CONGRUENT VAPORISATION PRESSURES OF SILICA IN A CLOSED NEUTRAL CELL

Dear colleague,

When silica vaporises in a closed, initially empty cell by the single reaction

SiO₂(s) = SiO(g) + ½ O₂(g),

its equilibrium constant K fixes both gas pressures:

p(O₂) = (K/2)^(2/3),   p(SiO) = 2^(1/3) K^(2/3).

Both pressures are relative to the standard pressure p°. I derive this below from the Helmholtz energy of the cell, place it on the volatility diagram, work out what some leftover oxygen does to it, and finish with a model of a tin dioxide film.

1. Premises and conventions

(a) The cell is rigid and closed, and has one uniform temperature T. The gas occupies a fixed volume V; the small change of V as solid disappears is neglected.

(b) The cell is neutral: its walls neither supply nor take up silicon or oxygen. At the start it holds n₀ moles of solid SiO₂ and no gas.

(c) The solid is pure and keeps the composition SiO₂. Its free energy per mole, g(T), does not depend on pressure. Its activity is therefore 1.

(d) The gas consists of SiO and O₂, and is an ideal mixture. Other vapour species are excluded by premise.

(e) The relative pressures are x = P(SiO)/p° and y = P(O₂)/p°, where a capital P is a pressure with its unit. Thus x and y are the p(SiO) and p(O₂) of the opening formulas. The logarithm ln is natural, log is to base 10, and R is the gas constant.

(f) The chemical potential of an ideal gas i is μᵢ = μᵢ° + RT ln(Pᵢ/p°). For the reaction as written, per mole of SiO₂,

ΔG° = μ°(SiO) + ½ μ°(O₂) − g,   K = exp(−ΔG°/RT).

The way the reaction is written matters. Doubling all its coefficients would square K, and the formulas would have to be rewritten accordingly.

2. The element balance

Let n(s), n(SiO) and n(O₂) be the amounts present at some moment. No silicon and no oxygen enters or leaves, so

silicon:  n(s) + n(SiO) = n₀,
oxygen:  2n(s) + n(SiO) + 2n(O₂) = 2n₀.

Subtract twice the first line from the second. The solid drops out, and what remains is

2n(O₂) − n(SiO) = 0,   that is   n(SiO) = 2n(O₂).

Both gases share the same V and T, so the ideal gas law Pᵢ = nᵢRT/V turns the ratio of amounts into the same ratio of pressures:

x = 2y.   (1)

This is the congruence condition. The vapour as a whole has two oxygen atoms per silicon atom, as the solid has, and the remaining solid can therefore keep its composition. Relation (1) follows from conservation and the ideal gas law, without the equilibrium condition. It holds before equilibrium too, once the gas is mixed through the cell.

3. The equilibrium condition

One variable now describes the state: the amount ξ of solid that has vaporised. The amounts are

n(s) = n₀ − ξ,   n(SiO) = ξ,   n(O₂) = ξ/2.

At fixed temperature and volume, the second law makes the Helmholtz energy F a minimum at equilibrium. For an ideal gas, F equals the Gibbs energy minus PV, so each gas contributes nᵢμᵢ − nᵢRT. The contributions of ideal gases in a common volume add. With the solid included,

F = (n₀ − ξ)g + ξ[μ°(SiO) + RT(ln x − 1)] + (ξ/2)[μ°(O₂) + RT(ln y − 1)].

The ideal gas law gives x = ξRT/(p°V), and relation (1) gives y = x/2. Subtract the initial value F₀ = n₀g and divide by p°V. Since ξRT/(p°V) = x and ΔG° = −RT ln K, the result is a function of x alone:

Φ(x) = (F − F₀)/(p°V)
     = −x ln K + x(ln x − 1) + (x/2)[ln(x/2) − 1].   (2)

Now differentiate term by term. The derivative of x(ln x − 1) is ln x. The derivative of (x/2)[ln(x/2) − 1] is ½ ln(x/2). Hence

dΦ/dx = −ln K + ln x + ½ ln(x/2) = ln[x(x/2)^(1/2)/K].   (3)

A second differentiation gives

d²Φ/dx² = 1/x + 1/(2x) = 3/(2x) > 0.

The slope (3) therefore rises steadily with x. It tends to −∞ as x → 0 and to +∞ as x → ∞, so it passes through zero once, and this zero is the minimum of Φ. The infinite negative slope at the origin shows that an empty cell cannot be in equilibrium with the solid: some vapour must form, however small K is.

Setting the slope to zero and writing y for x/2 gives the law of mass action,

x y^(1/2) = K.   (4)

4. Solving for the pressures

Insert x = 2y into (4):

2y · y^(1/2) = 2y^(3/2) = K.

Divide by 2 and raise both sides to the power 2/3. Both sides are positive, so this gives one positive root:

y = p(O₂) = (K/2)^(2/3).   (5)

The monoxide pressure is twice this:

x = p(SiO) = 2 · 2^(−2/3) K^(2/3) = 2^(1/3) K^(2/3).   (6)

To check, multiply (6) by the square root of (5). The powers of 2 give 2^(1/3) · 2^(−1/3) = 1, and the powers of K give K^(2/3) · K^(1/3) = K, as (4) demands.

I call these two values y* and x*. Their sum is the total relative pressure

p* = x* + y* = 3(K/2)^(2/3).   (7)

The minimum of Φ has a simple depth. By (3), equation (2) can be written as Φ = x dΦ/dx − 3x/2. At the minimum the first term vanishes, so Φ(x*) = −3x*/2 = −p*. In filling the cell with vapour, the system lowers its Helmholtz energy by the total pressure times the volume.

The choice of p° does not affect the actual pressures. By (4), K(p°)^(3/2) = P(SiO) P(O₂)^(1/2), and the right side contains no standard pressure. Equation (6) times p° reads P(SiO) = 2^(1/3)[K(p°)^(3/2)]^(2/3), which depends on that combination alone.

5. How much solid is needed

The variable x cannot exceed the value reached when all the solid has vaporised,

x₀ = n₀RT/(p°V).

If x₀ > x*, the minimum lies inside the allowed range. Solid remains, and (5) and (6) hold whatever the surplus. If x₀ < x*, Φ falls over the whole allowed range. All the solid then vaporises, and the pressures are x₀ and x₀/2, set by the loading and no longer by K.

So a run meant to determine K needs more than

n* = x*p°V/(RT)   (8)

moles of solid. For a thin film in a large cell this is a condition to be checked, and I check it in the illustration.

6. The same result on the volatility diagram

Take log p(O₂) as the abscissa X and log p(SiO) as the ordinate Y. The logarithm of (4) is a straight line of slope −½, the equilibrium line:

Y = log K − X/2.

The logarithm of (1) is a straight line of slope +1, the congruence line:

Y = X + log 2.

Equating the two gives (3/2)X = log K − log 2, and therefore

X = (2/3)(log K − log 2),   Y = (2/3) log K + (1/3) log 2.

These are the logarithms of (5) and (6). The equilibrium line belongs to the solid and its temperature. The congruence line belongs to the cell and how it was filled. The first alone leaves one pressure free, and the second removes that freedom.

The diagram also shows the approach to equilibrium. As solid vaporises into the empty cell, the mixed gas climbs the congruence line from the lower left. Below the crossing, x y^(1/2) < K, the slope (3) is negative, and vaporisation lowers F. Above it the sign is reversed and condensation lowers F.

The crossing is also the point of lowest total pressure on the equilibrium line. To see this, use (4) to write the total pressure as a function of y:

p(y) = K y^(−1/2) + y.

Its first derivative is 1 − (K/2) y^(−3/2), which vanishes at y = (K/2)^(2/3), the value in (5). Its second derivative, (3/4)K y^(−5/2), is positive, so this is the minimum. Any other gas composition in equilibrium with the solid, richer in oxygen or in monoxide, has a higher total pressure than (7).

This bears on how you evaluate a total-pressure reading p. Solving (7) for K gives

K = 2(p/3)^(3/2).   (9)

If the gas was not congruent but the other premises hold, p exceeds p*, and (9) returns too large a K. What you obtain is then an upper bound on K.

7. Leftover oxygen

Suppose premise (b) fails in one respect: the cell initially holds some O₂, which by itself would exert the relative pressure q at temperature T. The vaporised solid still supplies half a mole of O₂ per mole of SiO, so (1) is replaced by

y = q + x/2.

The law of mass action (4) is unchanged, because it follows from the balance of chemical potentials, g = μ(SiO) + ½ μ(O₂). Squaring it and inserting the new y gives x²(q + x/2) = K². This is cubic in x but linear in q, so I solve for q:

q = K²/x² − x/2.   (10)

The right side falls steadily as x grows. Each q ≥ 0 therefore belongs to one x, and that x is largest at q = 0, where (10) gives x³ = 2K², which is (6) again. Added oxygen suppresses the monoxide.

The initial rate of this suppression follows from

dq/dx = −2K²/x³ − ½.

At x = x* we have K²/x³ = ½, so dq/dx = −3/2. Inverting, and using y = q + x/2,

dx/dq = −2/3,   dy/dq = 1 + ½(−2/3) = +2/3.   (11)

For small q, two thirds of the added oxygen pressure appears as extra oxygen, and the monoxide pressure falls by the same amount. The two changes cancel in the total pressure to first order in q, as they must at a minimum. A total-pressure gauge is thus insensitive, to first order, to the very fault that shifts the composition. A measurement of the separate partial pressures responds to it in first order.

8. Temperature dependence

The van 't Hoff equation, d ln K/dT = ΔH°/(RT²), holds for the reaction as written, with ΔH° its standard enthalpy. Both (5) and (6) contain K to the power 2/3 times a constant, so

d ln x*/dT = d ln y*/dT = 2ΔH°/(3RT²).   (12)

A plot of ln x* against 1/T has the slope −(2/3)ΔH°/R. Multiplying the negative slope by R gives two thirds of the reaction enthalpy, and the missing factor 3/2 must be restored. The 2/3 arises because oxygen and monoxide rise together along the congruence line. At fixed oxygen pressure, (4) would give x proportional to K, and the full ΔH° would appear.

9. Illustration: a tin dioxide film at 1500 K

Nothing in the derivation used a property of silicon beyond the form of the reaction. Replace it by

SnO₂(s) = SnO(g) + ½ O₂(g),

keep the premises, and every formula carries over with x = P(SnO)/p°.

The model needs a reaction enthalpy and entropy. I assume ΔH° = 580 kJ/mol and ΔS° = 250 J/(mol K) at this temperature, for p° = 10⁵ Pa. The pressures below are therefore those of the model and not measured properties of tin dioxide. The assumed values give

ΔG° = ΔH° − TΔS° = 205 kJ/mol,
K = exp(−ΔG°/RT) = 7.27 × 10⁻⁸.

From (5), (6) and (7), after multiplication by p°:

P(O₂) = 1.10 Pa,
P(SnO) = 2.19 Pa,
total pressure = 3.29 Pa.

By (12), both partial pressures rise at the relative rate 0.0207 per kelvin at this temperature.

Which of the gas compositions in equilibrium with the solid does the neutral cell select, and how does its total pressure compare with the others? The volatility diagram of the model at 1500 K, with K fixed at 7.27 × 10⁻⁸, shows the SnO pressure on the equilibrium and congruence lines against P(O₂), together with the total pressure along the equilibrium line. The two SnO lines cross at P(O₂) = 1.10 Pa, and there the total pressure has its minimum.

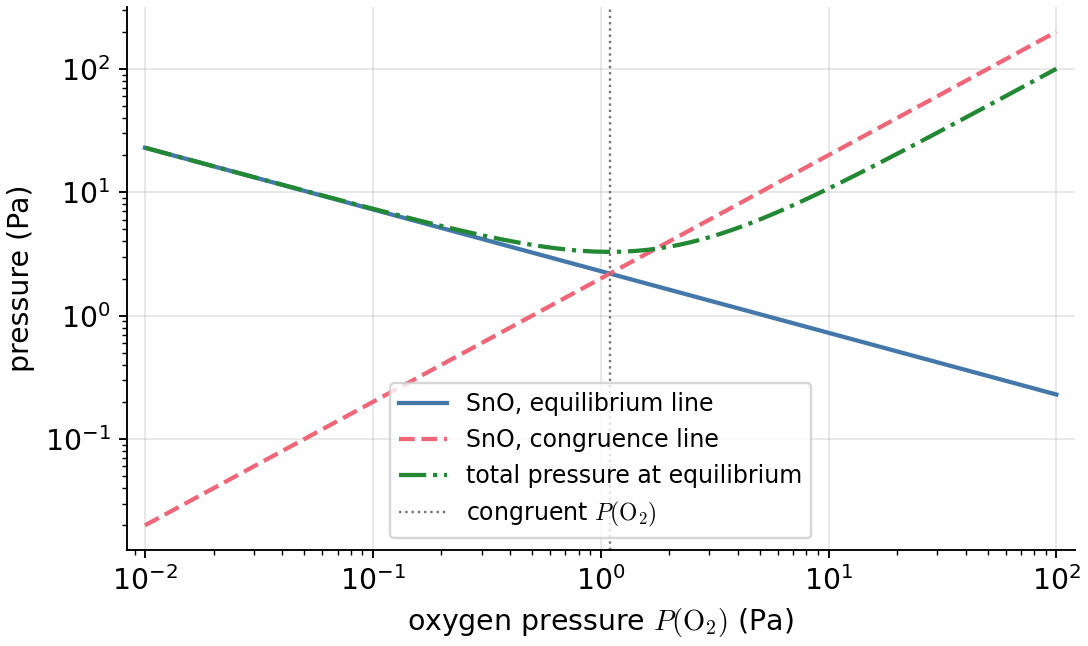

Next, is there enough solid? Let the gas volume be 1000 cm³ and let the solid be a dense rutile film of area 10 cm² and thickness 100 nm, measured at room temperature. Equation (8) requires n* = 1.76 × 10⁻⁷ mol of SnO₂ to vaporise. The rutile cell contains two formula units, so each occupies a²c/2. With the room-temperature lattice constants a = 4.73735 Å and c = 3.1864 Å (compiled values, Hiroi 2015), this is 35.8 Å³. Let N_A be the Avogadro constant and S the film area. The vaporised amount then corresponds to a uniform film thickness of

n* N_A (a²c/2)/S = 3.79 nm.

This is less than the thickness supplied. Solid remains, and the congruent pressures apply. The whole film occupies a fraction 1.00 × 10⁻⁷ of the gas volume, which bounds the relative change of V neglected in premise (a).

Finally, how clean must the cell be? Let the acceptable fractional loss of SnO pressure be 0.01. Inserting x = (1 − 0.01)x* into (10) gives the oxygen that causes this loss: it would by itself exert 0.0332 Pa in the hot cell. The total pressure then rises by the fraction 1.0 × 10⁻⁴, which is smaller than the fractional loss of SnO. In this model cell, the leftover oxygen must stay below 0.0332 Pa if the SnO pressure is to lie within the chosen tolerance of its congruent value.